MARGIN COMMENTS: THE SATURATED REGION OF A DOUBLE-GATE TRANSISTOR

The line under comment reads: ΔL = λ asinh[(V_ds − V_dsat)/(λE_s)], with λ = √(ε_si t_si t_ox/(2ε_ox)). It gives the length ΔL of the region next to the drain in which the electrons move at saturated velocity.

Conventions. The transistor is n-channel. Its undoped body of thickness t_si lies between two gates at the same potential, each behind an oxide of thickness t_ox. The permittivities ε_si and ε_ox include the vacuum value. The coordinate x runs from the onset of velocity saturation, x = 0, to the drain, x = ΔL. The coordinate y runs across the body from −t_si/2 to t_si/2. V(x) is the channel potential relative to the source end, and E = dV/dx is the positive magnitude of the lateral field. Each gate has the oxide capacitance C_ox = ε_ox/t_ox per area. Q is the magnitude of the mobile charge per plan area, counted through the whole body. I is the magnitude of the drain current, and W is the width of the device in plan.

COMMENT 1, at the factor 2 under the root

Problem 1. Find the charge balance of a thin slice of the body between x and x + dx. Show where the second gate enters and what must be assumed before a single function V(x) suffices.

Solution. Let φ(x, y) be the potential in the body, φ_m(x) its mean over y, and φ_s(x) its value at either oxide interface. Apply Gauss's law to the slice, per unit width.

Through the two faces normal to x, the net outward flux is −ε_si t_si (d²φ_m/dx²) dx, because the displacement is −ε_si ∂φ/∂x and its integral over y involves the mean alone.

Through the two oxide interfaces, flux enters the body. With a one-dimensional field in an oxide free of charge, each gate supplies C_ox(ψ_g − φ_s) dx, where ψ_g is the gate potential corrected for the flat-band voltage. The outward flux is therefore −2C_ox(ψ_g − φ_s) dx.

The enclosed charge is −Q dx. Equating flux and charge gives

ε_si t_si d²φ_m/dx² = Q − 2C_ox(ψ_g − φ_s).

Two potentials still appear. The closure is the premise that φ_s − φ_m does not change along the region. Then φ_m and φ_s both differ from V by constants, and these constants can be collected with ψ_g into one gate overdrive V_gt:

ε_si t_si V″ = Q − 2C_ox(V_gt − V).

The factor 2 counts the interfaces, while t_si is the full body thickness. Taking half the body with one gate, and hence half of Q, divides every term by 2 and leaves the equation unchanged.

COMMENT 2, at the words "the mobile charge is constant and set by V_dsat"

Problem 2. Show that velocity saturation fixes Q along the region, find its value, and reduce the slice balance to an equation for U = V − V_dsat. Then replace the constant charge by two other choices and compare.

Solution. In steady state, without generation or recombination, I is the same at every x. If all carriers drift at v_sat, then I = W Q v_sat, so Q = I/(W v_sat) is constant. A constant Q has no gradient, so a diffusion current proportional to dQ/dx vanishes, in agreement with the drift law used.

The value comes from the source side. There the gradual-channel premise drops the term with V″, and the slice balance becomes Q = 2C_ox(V_gt − V). At the onset V = V_dsat, hence

Q = 2C_ox(V_gt − V_dsat).

Put this into the slice balance. The overdrive cancels:

ε_si t_si V″ = 2C_ox(V − V_dsat), or U″ = U/λ², with λ² = ε_si t_si/(2C_ox) = ε_si t_si t_ox/(2ε_ox).

First alternative: let the gates go on setting the charge, Q = 2C_ox(V_gt − V). Then V″ = 0, the field stays at its onset value, and Q falls as V rises. At fixed velocity the current would then fall along x, which contradicts continuity.

Second alternative: drop the mobile charge, Q = 0. Then V″ = (V − V_gt)/λ². At the onset V_dsat < V_gt, so V″ is negative and the field would first decrease towards the drain. The constant charge removes this negative curvature: it balances the gate flux at x = 0, and every further rise of V leaves a surplus of electrons over gate flux, which bends the potential upward.

COMMENT 3, at the step from the differential equation to asinh

Problem 3. Solve U″ = U/λ² and obtain ΔL. The equation is of second order, and three conditions are at hand: two at the onset and one at the drain. Explain the count.

Solution. At the onset U(0) = 0, by the definition of V_dsat, and U′(0) = E_s, by the definition of the onset field. The general solution is A cosh(x/λ) + B sinh(x/λ). The first condition gives A = 0, the second B = λE_s:

U(x) = λE_s sinh(x/λ), E(x) = E_s cosh(x/λ).

Both constants are now used. The third condition, U(ΔL) = V_ds − V_dsat, fixes the unknown position of the drain relative to the onset. Since sinh increases steadily, it has one solution:

ΔL = λ asinh[(V_ds − V_dsat)/(λE_s)].

A second route avoids the general solution. Multiply U″ = U/λ² by 2U′ and integrate from the onset:

E² = E_s² + U²/λ².

Since dx = dU/E, the length is the integral of dU/√(E_s² + U²/λ²) from 0 to V_ds − V_dsat. The substitution U = λE_s sinh θ turns the integrand into λ dθ, and the same asinh follows. This route also gives the field at the drain without the length:

E_d = √(E_s² + (V_ds − V_dsat)²/λ²).

COMMENT 4, at the shape of the asinh

Problem 4. Let U now stand for the full drop V_ds − V_dsat, and set z = U/(λE_s). Find the forms of ΔL for small and large z, and the response of ΔL to U and to λ.

Solution. For small z, asinh z = z − z³/6 + …, hence

ΔL = U/E_s − U³/(6λ²E_s³) + ….

The leading term does not contain λ: it is the length over which the onset field, held constant, takes up U. The gates enter in the second term and shorten the region.

For large z, write asinh z = ln(z + √(z² + 1)) = ln(2z) + ln[(1 + √(1 + 1/z²))/2]. Because √(1 + a) ≤ 1 + a/2 and ln(1 + a) ≤ a, the last logarithm lies between 0 and 1/(4z²). So

ΔL = λ ln[2U/(λE_s)] + r, with 0 < r < λ/(4z²).

In this range, doubling U adds λ ln 2 to the length, apart from the change in r.

The derivative with respect to U is

∂ΔL/∂U = 1/√(E_s² + U²/λ²) = 1/E_d.

An added voltage dU is thus taken up at the drain-end field, over the added length dU/E_d.

The derivative with respect to λ, at fixed U and E_s, is

∂ΔL/∂λ = asinh z − z/√(1 + z²).

It is zero at z = 0, and its own derivative with respect to z is z²/(1 + z²)^(3/2), which is positive for z > 0. Hence ΔL grows with λ. A thinner oxide or a thinner body shortens the saturated region when U and E_s are held fixed.

COMMENT 5, at the symbol V_dsat

Problem 5. The formula for ΔL needs V_dsat, and V_dsat depends on the length of the channel in front of the onset. Find this dependence for the velocity law v = μE/(1 + E/E_s) up to E = E_s and v = v_sat beyond. Then find how much charge the gradual-channel premise drops at the seam.

Solution. Continuity of v at E_s requires v_sat = μE_s/2. Let L be the gate length and L₁ = L − ΔL the part in front of the onset. There I = W·2C_ox(V_gt − V)·μE/(1 + E/E_s). Multiply by 1 + E/E_s and integrate over L₁, using E dx = dV:

I(L₁ + V_dsat/E_s) = 2μWC_ox(V_gt V_dsat − V_dsat²/2).

At the onset the same current is I = 2WC_ox(V_gt − V_dsat)μE_s/2. Eliminate I:

(V_gt − V_dsat)(E_s L₁ + V_dsat)/2 = V_gt V_dsat − V_dsat²/2.

The terms in V_dsat² cancel, and the rest is linear:

V_dsat = V_gt E_s L₁/(V_gt + E_s L₁), V_gt − V_dsat = V_gt²/(V_gt + E_s L₁).

A longer saturated region means a smaller L₁ and a lower V_dsat. The slope, needed below, is

S = dV_dsat/dL₁ = E_s V_gt²/(V_gt + E_s L₁)².

It is smaller than E_s for L₁ > 0.

The seam. Write q = V_gt − V and J = I/(2μWC_ox). The velocity law gives E = J/(q − J/E_s). At the onset q = q_s = V_gt − V_dsat and J = q_s E_s/2, so dE/dV = J/(q − J/E_s)² = 2E_s/q_s. On the source side of the seam the curvature is therefore

V″ = E dE/dV = 2E_s²/q_s,

while on the drain side it is zero. Potential and field are continuous, the curvature jumps. The dropped charge ε_si t_si V″, as a fraction of the mobile charge 2C_ox q_s, is

λ²V″/q_s = 2[λE_s/(V_gt − V_dsat)]².

COMMENT 6, at the words "channel-length modulation"

Problem 6. Express the rise of the drain current through ΔL, with V_dsat and ΔL determined together. Find the voltage V_A = I/(dI/dV_ds) at fixed gate voltage.

Solution. The current is I = 2WC_ox v_sat(V_gt − V_dsat) = 2WC_ox v_sat V_gt²/(V_gt + E_s L₁). Let I₀ be its value when the onset sits at the drain, ΔL = 0. Then

I/I₀ = (V_gt + E_s L)/(V_gt + E_s(L − ΔL)).

For V_gt/(E_s L) → 0 at fixed ΔL/L, the ratio becomes L/(L − ΔL). At finite V_gt the rise is smaller, because V_gt adds equally to numerator and denominator.

For the slope, differentiate ΔL = λ asinh[(V_ds − V_dsat)/(λE_s)] with V_dsat free to move. By Comment 4, dΔL = (dV_ds − dV_dsat)/E_d. By Comment 5, dV_dsat = −S dΔL, since L₁ shrinks as ΔL grows. Hence

dΔL/dV_ds = 1/(E_d − S).

The denominator is positive because S < E_s ≤ E_d. From the expression for I, d(ln I)/dV_ds = E_s (dΔL/dV_ds)/(V_gt + E_s L₁), so

V_A = (V_gt + E_s L₁)(E_d − S)/E_s.

COMMENT 7, at the closure behind λ

Problem 7. Comment 1 assumed that surface and mean potential rise together. Remove this premise: solve the two-dimensional problem for a mobile charge density that depends on y but not on x, and find the length that takes the place of λ.

Solution. Let u(x, y) be the rise of the potential above its profile at the onset. Since the charge density is the same at every x, and the onset profile, continued unchanged along x, already balances it, u obeys Laplace's equation. The gate potential is fixed, so the oxide field changes by the change of surface potential alone: ε_si ∂u/∂y = −C_ox u at y = t_si/2, with the mirror condition at −t_si/2. A symmetric solution that vanishes at x = 0 is

u = A cos(y/Λ) sinh(x/Λ).

The interface condition gives (1/Λ) tan[t_si/(2Λ)] = ε_ox/(ε_si t_ox). With ζ = t_si/(2Λ) this reads

ζ tan ζ = t_si²/(4λ²), taking the root 0 < ζ < π/2.

This root gives the largest Λ among the symmetric modes. Choose A so that the thickness mean of the lateral field at x = 0 is E_s. The thickness mean of u is then ΛE_s sinh(x/Λ), and the argument of Comment 3 repeats with Λ in place of λ. The premise is that the onset field has the profile cos(y/Λ) and that the drain condition applies to the mean potential.

For 0 < ζ < π/2, tan ζ > ζ, so ζ < t_si/(2λ) and Λ > λ. The reason is visible in the ratio of surface to mean rise, cos ζ/(sin ζ/ζ) = ζ/tan ζ, which is below 1: the gates respond to the surface, which rises less than the mean.

For small ζ, 1/(ζ tan ζ) = 1/ζ² − 1/3 + …. Multiply by t_si²/4 and use the mode condition:

Λ² = λ² + t_si²/12 + ….

The length λ is thus the leading term when t_si/λ is small, and the body thickness alone sets the first correction.

COMMENT 8, at the use of the formula

Problem 8. A model transistor has a body of 20 nm, oxides of 2 nm and a gate length of 200 nm. Assumed parameters are the relative permittivities 12 for the body and 4 for the oxide, and the onset field E_s = 5 V/µm. The bias is V_gt = 0.6 V and V_ds = 1 V. Find ΔL, V_dsat, the rise of the current and V_A. Then repeat the length with Λ.

Solution. The closure length is λ = 7.75 nm, and λE_s = 0.0387 V.

First pass. With the onset at the drain, L₁ = L, and Comment 5 gives V_dsat = 0.375 V. The formula then returns ΔL = 26.9 nm.

Joint solution. Seek the zero of G(ΔL) = ΔL − λ asinh[(V_ds − V_dsat)/(λE_s)], with V_dsat taken at L₁ = L − ΔL. Its slope is 1 − S/E_d, which is positive for 0 ≤ ΔL < L. G is negative at ΔL = 0, because V_ds exceeds the first-pass V_dsat. At ΔL = L, where V_dsat = 0, it equals L − λ asinh[V_ds/(λE_s)] = 169 nm, which is positive. So there is one solution:

ΔL = 27.2 nm, L₁ = 173 nm, V_dsat = 0.354 V.

The saturated region takes 13.6 percent of the gate length. The field rises from E_s at the onset to E_d = 83.5 V/µm at the drain.

Current. Comment 6 gives I/I₀ = 1.093, a rise of 9.28 percent above the current with the onset at the drain, and V_A = 24.2 V.

Seam. The charge dropped on the source side of the onset is 4.96 percent of the mobile charge there.

Closure. The mode condition has the right-hand side t_si²/(4λ²) = 1.67 and the root ζ = 1.021. Hence Λ = 9.79 nm, larger than λ by 26.4 percent. The two-term form √(λ² + t_si²/12) gives 9.66 nm. The surface rises by 0.626 of the mean rise, where the closure puts 1.

How far does the closure length λ fall below Λ as the body thickens? The plot shows both lengths and the two-term form against t_si, with the oxides held at 2 nm and the relative permittivities at 12 for the body and 4 for the oxide. The gap between λ and Λ widens with t_si, while the two-term form stays much closer to Λ than λ does.

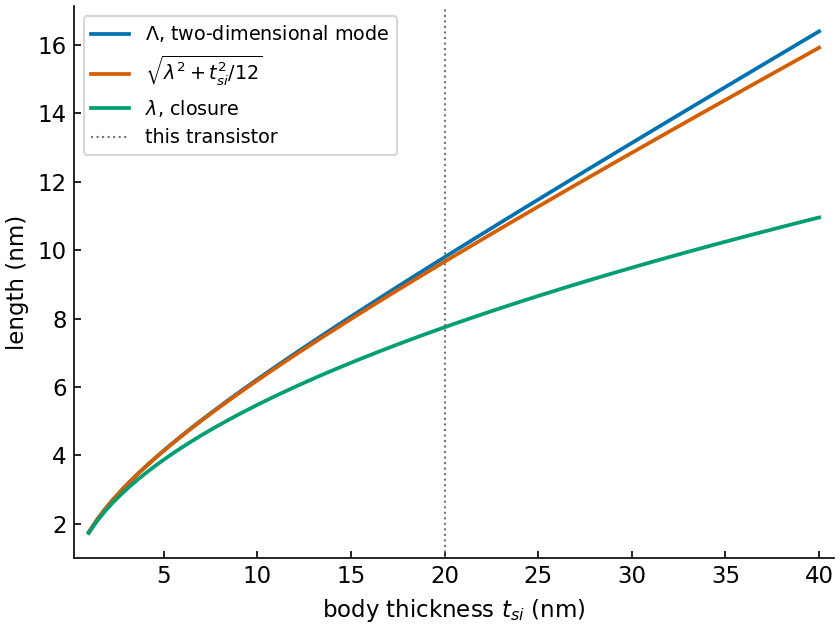

Solving again for ΔL and V_dsat together, now with Λ:

ΔL = 32.1 nm, V_dsat = 0.350 V, I/I₀ = 1.112.

For this body and oxide the closure shortens the saturated region by 15.4 percent relative to the two-dimensional mode. The length grows by a smaller factor than Λ/λ, because the larger length also stands in the denominator inside the asinh. These values belong to the model with its assumed permittivities and onset field.